# Coupled-wave eigenproblems for TE and TM polarisation

## Premises

**Student:** A grating couples the diffraction orders to one another. How can that come down to one matrix eigenproblem for each polarisation?

**Lecturer:** It follows from five premises and one truncation. Let $x$ run across the lines, $y$ along them and $z$ into the depth.

1. The fields vary as $e^{-i\omega t}$, with vacuum wavelength $\lambda$ and $k_0=\omega/c=2\pi/\lambda$.
2. The medium is linear, local, isotropic and nonmagnetic, has relative permittivity $\varepsilon$ and contains no sources.
3. Within a slice $0<z<d$, $\varepsilon$ depends on $x$ alone, has period $\Lambda$ and is constant between finitely many vertical walls per period. Such a slice is called lamellar.
4. The permittivity has $\operatorname{Re}\varepsilon>0$. Absorption, $\operatorname{Im}\varepsilon>0$, is allowed.
5. A plane wave arrives in the $xz$ plane from a transparent medium of index $n_i$, at an angle $\theta$ to the $z$ axis. Every field component $F$ is independent of $y$ and obeys the Floquet condition

$$F(x+\Lambda,z)=e^{ik_{x0}\Lambda}F(x,z),\qquad k_{x0}=k_0n_i\sin\theta. \tag{1}$$

**Student:** The incident wave obeys (1). Why should the scattered field?

**Lecturer:** A shift by $\Lambda$ leaves the structure unchanged and multiplies the incident wave by $e^{ik_{x0}\Lambda}$. The shifted total field, divided by that factor, therefore solves the original scattering problem. If that problem has a unique solution, the two fields coincide, which is (1). The same argument for an arbitrary shift along $y$ removes the dependence on $y$.

## Two sets of field equations

**Lecturer:** Introduce the scaled coordinates $\xi=k_0x$ and $\zeta=k_0z$, and the scaled magnetic field $\vec h=Z_0\vec H$, where $Z_0=\mu_0c$. Maxwell's curl equations become

$$\nabla\times\vec E=i\vec h,\qquad \nabla\times\vec h=-i\varepsilon\vec E,$$

with derivatives taken in the scaled coordinates. The divergence equations follow from these, because the divergence of a curl vanishes. For a field independent of $y$,

$$\nabla\times\vec E=(-\partial_\zeta E_y,\ \partial_\zeta E_x-\partial_\xi E_z,\ \partial_\xi E_y),$$

and likewise for $\vec h$. The six component equations separate into two sets. The TE set, with the electric field along the lines, is

$$\partial_\zeta E_y=-ih_x,\qquad \partial_\xi E_y=ih_z,\qquad \partial_\zeta h_x-\partial_\xi h_z=-i\varepsilon E_y. \tag{2}$$

The TM set, with the magnetic field along the lines, is

$$\partial_\zeta h_y=i\varepsilon E_x,\qquad \partial_\xi h_y=-i\varepsilon E_z,\qquad \partial_\zeta E_x-\partial_\xi E_z=ih_y. \tag{3}$$

**Student:** The two sets look alike. Why should they need different treatment?

**Lecturer:** They differ at the walls. The tangential components $E_y$, $E_z$, $h_y$ and $h_z$ are continuous there. So are the normal components $h_x$ and $D\equiv\varepsilon E_x$. It follows that $E_x$ jumps at a wall wherever $D\neq0$. In the products $\varepsilon E_y$ and $\varepsilon E_z$ one factor jumps and the other is continuous. In $\varepsilon E_x$ both factors jump, in such a way that their product is continuous. That third kind of product belongs to TM and is absent from TE.

## Harmonics and Toeplitz matrices

**Lecturer:** By (1), $Fe^{-ik_{x0}x}$ is periodic, so it has a Fourier series:

$$F(x,z)=\sum_m F_m(\zeta)\,e^{ik_{xm}x},\qquad k_{xm}=k_{x0}+\frac{2\pi m}{\Lambda}. \tag{4}$$

The truncation consists in keeping the $N=2M+1$ harmonics with $|m|\le M$. Collect their amplitudes in a column $\mathbf F$, and let a prime denote $d/d\zeta$. The derivative $\partial_\xi$ then acts as multiplication by $iK_x$, where

$$K_x=\operatorname{diag}(k_{xm}/k_0)$$

is a real matrix.

**Student:** You have just told me that a field jumps, and now you differentiate term by term.

**Lecturer:** The components differentiated with respect to $\xi$ in (2) and (3) are $E_y$, $h_z$, $h_y$ and $E_z$, and all four are continuous. Integrate by parts to find the Fourier coefficients of their derivatives. The boundary terms cancel at each wall by continuity, and at the ends of the period by (1). What remains is the factor $ik_{xm}/k_0$.

For the products, let $a(x)$ be a periodic function with coefficients

$$a_n=\frac1\Lambda\int_0^\Lambda a(x)\,e^{-2\pi inx/\Lambda}\,dx,$$

and let $u(x)$ be the periodic factor of a field component. Multiplying the two series and collecting equal harmonics gives

$$(au)_m=\sum_{|n|\le M}a_{m-n}u_n+r_m,\qquad r_m=\sum_{|n|>M}a_{m-n}u_n. \tag{5}$$

The first sum is the action of the $N\times N$ Toeplitz matrix $[a]$, whose entries are $[a]_{mn}=a_{m-n}$. Truncation drops the remainder $r_m$. We need $[\varepsilon]$, built from the coefficients $\varepsilon_n$ of $\varepsilon$, and $[1/\varepsilon]$, built from the coefficients $q_n$ of $1/\varepsilon$. We also need their inverses.

**Student:** What guarantees that a truncated matrix has an inverse?

**Lecturer:** Premise 4 does. For any column $\mathbf v$, form $v(x)=\sum_{|m|\le M}v_me^{2\pi imx/\Lambda}$. Inserting the definition of $a_n$ gives

$$\mathbf v^\dagger[a]\mathbf v=\frac1\Lambda\int_0^\Lambda a(x)\,|v(x)|^2\,dx. \tag{6}$$

For $a=\varepsilon$ and $\mathbf v\neq0$ the real part is positive, so $[\varepsilon]\mathbf v$ cannot vanish and $[\varepsilon]$ is invertible. Since $\operatorname{Re}(1/\varepsilon)=\operatorname{Re}\varepsilon/|\varepsilon|^2>0$, the same holds for $[1/\varepsilon]$.

## How to truncate a product

**Student:** Then I replace each $\varepsilon$ by $[\varepsilon]$ and I am finished. The remainder goes to zero as $M$ grows.

**Lecturer:** Its rate of decrease depends on the kind of product. We seek modes, which are fields of the form $u(x)e^{ik_{x0}x}e^{i\beta\zeta}$. Between walls their profiles obey differential equations with constant coefficients, so they are smooth there. If $u$ jumps by $\Delta u_j$ at the walls $x_j$, integrating by parts twice gives

$$u_n=\frac{1}{2\pi in}\sum_j\Delta u_j\,e^{-2\pi inx_j/\Lambda}+O(n^{-2}). \tag{7}$$

The coefficients of a function with jumps are thus $O(1/n)$, and those of a continuous profile are $O(1/n^2)$. Fix $m$ in (5). If $a$ jumps and $u$ is continuous, the terms of $r_m$ are $O(|n|^{-3})$, and their sum is $O(M^{-2})$. If both factors jump, the terms are $O(n^{-2})$, and the bound weakens to $O(M^{-1})$.

**Student:** A weaker bound does not prove a larger error. The terms could cancel.

**Lecturer:** Here is a case in which they all have the same sign. Take a binary grating with a ridge of permittivity $\varepsilon_r$ in $|x|<f\Lambda/2$ and a groove of permittivity $\varepsilon_g$ in the rest of the period. Let both be real and positive, with $\varepsilon_r\ne\varepsilon_g$ and $0<f<1$. The Fourier integrals give, for $n\neq0$,

$$\begin{aligned}\varepsilon_0&=f\varepsilon_r+(1-f)\varepsilon_g, & \varepsilon_n&=(\varepsilon_r-\varepsilon_g)\frac{\sin\pi nf}{\pi n},\\ q_0&=\frac f{\varepsilon_r}+\frac{1-f}{\varepsilon_g}, & q_n&=\Big(\frac1{\varepsilon_r}-\frac1{\varepsilon_g}\Big)\frac{\sin\pi nf}{\pi n}.\end{aligned} \tag{8}$$

Here $\varepsilon_0$ denotes the mean permittivity. At $k_{x0}=0$ choose the test profile $E_x=1/\varepsilon$, for which $D=1$. The remainder in the zeroth harmonic of $\varepsilon E_x$ is

$$r_0=-\frac{(\varepsilon_r-\varepsilon_g)^2}{\varepsilon_r\varepsilon_g}\sum_{|n|>M}\frac{\sin^2\pi nf}{\pi^2n^2}=-\frac{(\varepsilon_r-\varepsilon_g)^2}{\pi^2\varepsilon_r\varepsilon_g}\,\frac1M+O(M^{-2}). \tag{9}$$

For the last step write $\sin^2\pi nf=(1-\cos2\pi nf)/2$. The constant part gives the $1/M$ term, and summation by parts bounds the oscillating part by $O(M^{-2})$. So the slower rate is attained.

**Student:** But the product $\varepsilon E_x$ stands in Maxwell's equations. How can you avoid it?

**Lecturer:** Write the same relation as $E_x=(1/\varepsilon)D$ before truncating. Now a jumping factor multiplies a continuous one, and the remainder is $O(M^{-2})$. The truncated relation is $\mathbf E_x=[1/\varepsilon]\mathbf D$, which we solve for $\mathbf D$. We thus adopt two rules:

- **Direct rule.** If $u$ is continuous, represent $au$ by $[a]\mathbf u$.
- **Inverse rule.** If $a$ and $u$ jump while $au$ is continuous, represent $au$ by $[1/a]^{-1}\mathbf u$.

For the test profile, $\mathbf E_x$ is the central column of $[1/\varepsilon]$. The inverse rule then returns $D_0=1$ and zero for all other harmonics, with no error at any $M$.

**Student:** Surely $[1/\varepsilon]^{-1}$ is just $[\varepsilon]$, since the two functions are reciprocals.

**Lecturer:** If it were, $[\varepsilon][1/\varepsilon]$ would be the identity matrix $I$. Its central element is $\sum_{|n|\le M}\varepsilon_{-n}q_n=1-r_0$, and the sum in (9) is nonzero at every finite $M$. Truncating and inverting do not commute.

## The TE equation

**Lecturer:** In (2) the one product is $\varepsilon E_y$, with $E_y$ continuous, so the direct rule applies. The three equations become

$$\mathbf E_y'=-i\mathbf h_x,\qquad \mathbf h_z=K_x\mathbf E_y,\qquad \mathbf h_x'=iK_x\mathbf h_z-i[\varepsilon]\mathbf E_y.$$

Substituting the second into the third gives $\mathbf h_x'=i(K_x^2-[\varepsilon])\mathbf E_y$. Differentiate the first and use $(-i)(i)=1$:

$$\boxed{\mathbf E_y''=A_{\rm TE}\mathbf E_y,\qquad A_{\rm TE}=K_x^2-[\varepsilon].} \tag{10}$$

The off-diagonal entry $-\varepsilon_{m-n}$ couples harmonic $n$ to harmonic $m$.

## The TM equation

**Lecturer:** In (3), $\varepsilon E_x$ takes the inverse rule and $\varepsilon E_z$ takes the direct rule:

$$\mathbf h_y'=i[1/\varepsilon]^{-1}\mathbf E_x,\qquad K_x\mathbf h_y=-[\varepsilon]\mathbf E_z,\qquad \mathbf E_x'=iK_x\mathbf E_z+i\mathbf h_y. \tag{11}$$

The second equation gives $\mathbf E_z=-[\varepsilon]^{-1}K_x\mathbf h_y$. The third then reads

$$\mathbf E_x'=i\big(I-K_x[\varepsilon]^{-1}K_x\big)\mathbf h_y.$$

By premise 3 the matrices do not depend on depth, so differentiating the first equation gives $\mathbf h_y''=i[1/\varepsilon]^{-1}\mathbf E_x'$. Insert $\mathbf E_x'$, use $i^2=-1$ and divide by $Z_0$:

$$\boxed{\mathbf H_y''=A_{\rm TM}\mathbf H_y,\qquad A_{\rm TM}=[1/\varepsilon]^{-1}\big(K_x[\varepsilon]^{-1}K_x-I\big).} \tag{12}$$

**Student:** I would have eliminated the electric field first. Then (3) gives

$$\partial_\zeta^2h_y=-\varepsilon\Big[\partial_\xi\Big(\frac1\varepsilon\,\partial_\xi h_y\Big)+h_y\Big],$$

from which I read off $A_{\rm dir}=[\varepsilon]\big(K_x[1/\varepsilon]K_x-I\big)$. Both of my Toeplitz factors differ from yours.

**Lecturer:** Your differential equation is correct, but you have applied the direct rule to two products of jumping factors. The inner product $(1/\varepsilon)\,\partial_\xi h_y$ equals $-iE_z$ and is continuous, so the inverse rule replaces your $[1/\varepsilon]$ by $[\varepsilon]^{-1}$. The outer product, $\varepsilon$ times the bracket, equals $-\partial_\zeta^2h_y$. It is continuous as well, because $h_y$ is continuous all along the wall. The inverse rule therefore replaces your $[\varepsilon]$ by $[1/\varepsilon]^{-1}$, and your route leads to (12).

## The eigenproblems

**Student:** So far these are differential equations. Where are the eigenvalues?

**Lecturer:** The coefficients are constant within the slice, so try $\mathbf w\,e^{\pm i\beta\zeta}$. This gives $A\mathbf w=-\beta^2\mathbf w$, with $A$ the matrix of (10) or (12). After multiplying the TM equation by $[1/\varepsilon]$, we have

$$\begin{aligned}\text{TE:}&\quad\big([\varepsilon]-K_x^2\big)\mathbf w=\beta^2\mathbf w,\\ \text{TM:}&\quad\big(I-K_x[\varepsilon]^{-1}K_x\big)\mathbf w=\beta^2[1/\varepsilon]\mathbf w.\end{aligned} \tag{13}$$

The propagation constant along $z$ is $k_0\beta$. Choose the root with $\operatorname{Im}\beta>0$, or with $\beta>0$ if it is real. If $A$ has $N$ independent eigenvectors and no zero eigenvalue, the general solution for $\mathbf E_y$ or $\mathbf h_y$ is

$$\sum_{j=1}^N\mathbf w_j\Big(c_j^+e^{i\beta_j\zeta}+c_j^-e^{i\beta_j(k_0d-\zeta)}\Big).$$

With this choice neither exponential exceeds one in modulus inside the slice. The other tangential field follows from the first-order equations. A mode $\mathbf w\,e^{\pm i\beta\zeta}$ carries $\mathbf h_x=\mp\beta\,\mathbf w\,e^{\pm i\beta\zeta}$ in TE and $\mathbf E_x=\pm\beta\,[1/\varepsilon]\mathbf w\,e^{\pm i\beta\zeta}$ in TM. Continuity of the two tangential fields at the faces of the slice links the $2N$ constants $c_j^\pm$ to those of the neighbouring regions. Slices of the same period share $K_x$, and each has its own Toeplitz matrices.

**Student:** $A_{\rm TM}$ need not be Hermitian even for real $\varepsilon$. Could the truncation give a lossless grating a complex $\beta^2$?

**Lecturer:** It cannot under our premises. For real positive $\varepsilon$, (6) shows that $[\varepsilon]$ and $[1/\varepsilon]$ are Hermitian and positive definite. Both matrices on the left of (13) are then Hermitian, which settles TE. For TM, let $S$ be the positive definite square root of $[1/\varepsilon]$ and set $\mathbf v=S\mathbf w$. Then

$$S^{-1}\big(I-K_x[\varepsilon]^{-1}K_x\big)S^{-1}\mathbf v=\beta^2\mathbf v$$

is an ordinary Hermitian eigenproblem. In both polarisations $\beta^2$ is therefore real, and there are $N$ independent eigenvectors. A mode propagates if $\beta^2>0$ and is evanescent if $\beta^2<0$.

## A check without Fourier series

**Student:** You have estimated remainders in a product, which is not the same as the error of an eigenvalue. What can I compare the eigenvalues with?

**Lecturer:** Begin with a uniform slice. There $[\varepsilon]=\varepsilon I$ and $[1/\varepsilon]=I/\varepsilon$, and both problems give $\beta^2=\varepsilon-(k_{xm}/k_0)^2$, the dispersion relation of a plane wave.

For the binary grating we can find the modes without truncation. Write $E_y$ or $h_y$ as $U(\xi)e^{i\beta\zeta}$. In each material, (2) or (3) reduces to $\partial_\xi^2U+\kappa^2U=0$, with $\kappa^2=\varepsilon-\beta^2$. The quantities continuous at a wall are $U$ and $\sigma^{-1}\partial_\xi U$, where $\sigma=1$ for TE and $\sigma=\varepsilon$ for TM. Crossing one material multiplies this pair by

$$T=\begin{pmatrix}\cos\phi&(\sigma/\kappa)\sin\phi\\-(\kappa/\sigma)\sin\phi&\cos\phi\end{pmatrix},$$

with $\phi_r=\kappa_rk_0f\Lambda$ in the ridge and $\phi_g=\kappa_gk_0(1-f)\Lambda$ in the groove. The product $T_gT_r$ has unit determinant, and by (1) one of its eigenvalues is $e^{ik_{x0}\Lambda}$. The other is then $e^{-ik_{x0}\Lambda}$, and half the trace gives

$$\cos k_{x0}\Lambda=\cos\phi_r\cos\phi_g-\frac12\Big(\eta+\frac1\eta\Big)\sin\phi_r\sin\phi_g,\qquad\eta=\frac{\kappa_r\sigma_g}{\kappa_g\sigma_r}. \tag{14}$$

**Student:** Does that tell your TM matrix from mine?

**Lecturer:** Take normal incidence and let $k_0\Lambda\to0$ with $\beta$ finite. To second order in the phases, (14) becomes

$$0=(\phi_r+\eta\phi_g)\Big(\phi_r+\frac{\phi_g}{\eta}\Big)=(k_0\Lambda)^2\,\langle\sigma\rangle\Big\langle\frac{\varepsilon-\beta^2}{\sigma}\Big\rangle,$$

where the angle brackets denote an average over one period. Hence $\beta^2\to\varepsilon_0$ for TE and $\beta^2\to1/q_0$ for TM. Now keep a single harmonic, so that $K_x=0$, $[\varepsilon]=\varepsilon_0$ and $[1/\varepsilon]=q_0$. Equations (13) give these same two limits. Your matrix gives $\beta^2=\varepsilon_0$ for TM, so with one harmonic it loses the difference between the polarisations.

## Three harmonics for a model silicon grating

**Student:** Let me see it at a finite period, with harmonics that really couple.

**Lecturer:** Take normal incidence at a wavelength of 633 nm. Model the silicon ridges by an assumed real permittivity $\varepsilon_r$ = 15, and the grooves by an assumed $\varepsilon_g$ = 1. Assume also a period of 100 nm and a fill factor $f$ = 0.5. The numbers that follow belong to this lossless model.

Keep $m=-1,0,1$. Then $K_x=\operatorname{diag}(-g,0,g)$, with $g=\lambda/\Lambda$ = 6.33. Equation (8) gives $\varepsilon_0$ = 8, $\varepsilon_1$ = 4.456, $q_0$ = 0.5333 and $q_1$ = −0.2971. At this fill factor $\varepsilon_2=q_2=0$, so

$$[\varepsilon]=\begin{pmatrix}\varepsilon_0&\varepsilon_1&0\\\varepsilon_1&\varepsilon_0&\varepsilon_1\\0&\varepsilon_1&\varepsilon_0\end{pmatrix},\qquad[1/\varepsilon]=\begin{pmatrix}q_0&q_1&0\\q_1&q_0&q_1\\0&q_1&q_0\end{pmatrix}.$$

Use the two even vectors $(0,1,0)$ and $(1,0,1)/\sqrt2$, and the odd vector $(-1,0,1)/\sqrt2$. In this basis $[\varepsilon]$ splits into the even block

$$\begin{pmatrix}\varepsilon_0&\sqrt2\,\varepsilon_1\\\sqrt2\,\varepsilon_1&\varepsilon_0\end{pmatrix}$$

and the odd entry $\varepsilon_0$, and $[1/\varepsilon]$ splits in the same way. The matrix $K_x$ annihilates the first even vector. It exchanges the second even vector with the odd one, multiplying each by $g$.

For TE, $K_x^2$ subtracts $g^2$ from the second even diagonal entry and from the odd entry. The eigenvalues are

$$\beta^2_{\rm even}=\varepsilon_0-\frac{g^2}2\pm\sqrt{\frac{g^4}4+2\varepsilon_1^2},\qquad\beta^2_{\rm odd}=\varepsilon_0-g^2.$$

**Student:** In TM a single $K_x$ stands on each side of $[\varepsilon]^{-1}$. Doesn't that mix even and odd?

**Lecturer:** The first $K_x$ reverses the parity and the second restores it. An even mode therefore samples the odd entry of $[\varepsilon]^{-1}$, which is $1/\varepsilon_0$. The even block on the left of (13) is $\operatorname{diag}(1,b)$, with $b=1-g^2/\varepsilon_0$ = −4.009. The determinant condition is $(1-q_0\beta^2)(b-q_0\beta^2)-2q_1^2\beta^4=0$, or

$$(q_0^2-2q_1^2)\,\beta^4-q_0(1+b)\,\beta^2+b=0.$$

The odd mode samples the second diagonal entry of the inverted even block, which is $\varepsilon_0/(\varepsilon_0^2-2\varepsilon_1^2)$. Thus

$$\beta^2_{\rm odd}=\frac1{q_0}\Big(1-\frac{g^2\varepsilon_0}{\varepsilon_0^2-2\varepsilon_1^2}\Big).$$

The six eigenvalues of the three-harmonic model are these:

| Mode | $\beta^2$, TE | $\beta^2$, TM |
|---|---|---|
| Upper even | 8.968 | 2.179 |
| Lower even | −33.04 | −17.05 |
| Odd | −32.07 | −22.88 |

Each polarisation has one propagating mode and two evanescent ones. The propagating mode has the effective index $\beta$ = 2.99 in TE and $\beta$ = 1.48 in TM.

**Student:** And how do those two modes compare with (14), and with my matrix?

**Lecturer:** Solve (14) for $\beta^2$ between $\varepsilon_g$ and $\varepsilon_r$, and set the root beside the largest $\beta^2$ from each matrix:

| Method | TE, from (10) | TM, from (12) | TM, from $A_{\rm dir}$ |
|---|---|---|---|
| 3 harmonics | 8.968 | 2.179 | 3.129 |
| 21 harmonics | 8.983 | 2.209 | 2.252 |
| Root of (14) | 8.983 | 2.209 | 2.209 |

With three harmonics, (10) lies 0.17 % below the TE root and (12) lies 1.4 % below the TM root. Your matrix lies 42 % above the TM root. With 21 harmonics all three errors are smaller, and (12) is again closer to the root than $A_{\rm dir}$.

As the period shrinks, the three-harmonic curves from (10) and (12) merge with the roots of (14) and tend to $\varepsilon_0$ = 8 and $1/q_0$ = 1.875, while your matrix levels off well above the TM limit. The plot shows the largest $\beta^2$ against $\Lambda$ at normal incidence, with $\lambda$ = 633 nm, $\varepsilon_r$ = 15, $\varepsilon_g$ = 1 and $f$ = 0.5 held fixed. At the longer periods the TM root climbs past your curve and pulls away from (12) too, so three harmonics no longer suffice for either TM matrix.

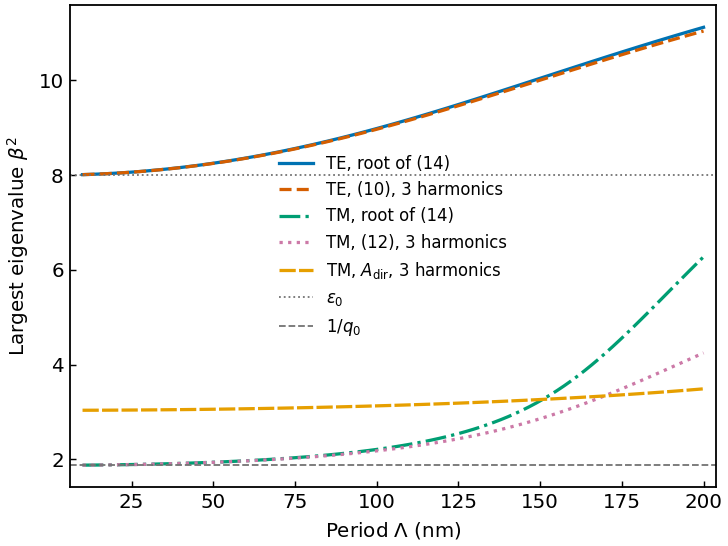

